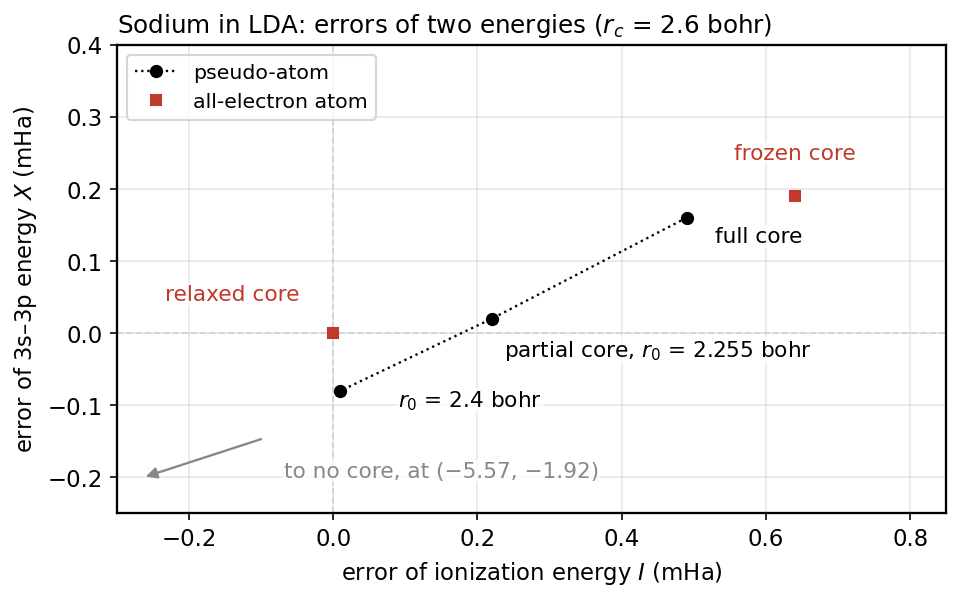

**Need.** A simulation of sodium vapour ionizes each atom in two steps. One photon lifts the electron from 3s to 3p; a second removes it from 3p. In an experiment, the first energy would come from the wavelength of a spectral line, the second from the photon energy at which ions begin to appear. Choose a pseudopotential that reproduces the line to 0.4 nm and the second threshold to 7 meV.

The target is the all-electron atom with a relaxed core, in spin-restricted LDA: the red square at the origin. The pseudo-atoms keep one electron and represent the core by a fixed density in the exchange-correlation energy. A partial core follows the true core density outside $r_0$ and is smoothed inside. Candidates are the three black dots.

**Put both tolerances on the figure.** The target's excitation energy is $X=77.56$ mHa, or 588 nm. For small changes,

$$|\delta X|=X\,\frac{|\delta\lambda|}{\lambda}=77.56\times\frac{0.4}{588}\approx0.05\ \text{mHa}.$$

This permits a narrow horizontal band around the zero line.

The second photon must supply $I-X$, where $I$ is the ionization energy from 3s. Its error is therefore the horizontal coordinate minus the vertical one. With 1 mHa = 27.2 meV, the tolerance is 0.26 mHa. Draw two lines along which both errors rise equally, through $(-0.26,0)$ and $(0.26,0)$. An acceptable dot lies between them and inside the horizontal band.

**Choose.** Only the partial core with $r_0=2.255$ bohr passes both tests. The dot nearest the vertical zero line has the best $I$, yet it leaves the horizontal band: an accurate total does not guarantee two accurate steps. The full core fails both tests.

**Margin.** Reading the chosen dot as $(0.22,0.02)$ gives:

- line: $0.05-0.02=0.03$ mHa to spare, about 0.2 nm;
- second threshold: $0.26-(0.22-0.02)=0.06$ mHa to spare, about 1.6 meV.

Keep the pseudopotential's matching radius at $r_c=2.6$ bohr. At 3.0 bohr, the partial core's error in $X$ becomes 0.10 mHa, and the line specification is lost.

**Why less core works better here.** Find the red square for the frozen core. It retains the true valence orbital, but also lies outside both limits, because its core cannot respond when the valence electron moves or leaves. The partial core's incomplete correction shifts both energies downward and offsets part of that freezing error. The choice suits these two steps; it is not a more faithful core.

These margins measure agreement with the restricted LDA atom, not with a laboratory spectrum. Allowing spin polarization alone raises the all-electron $I$ by 7.4 mHa, far beyond the width of this plot.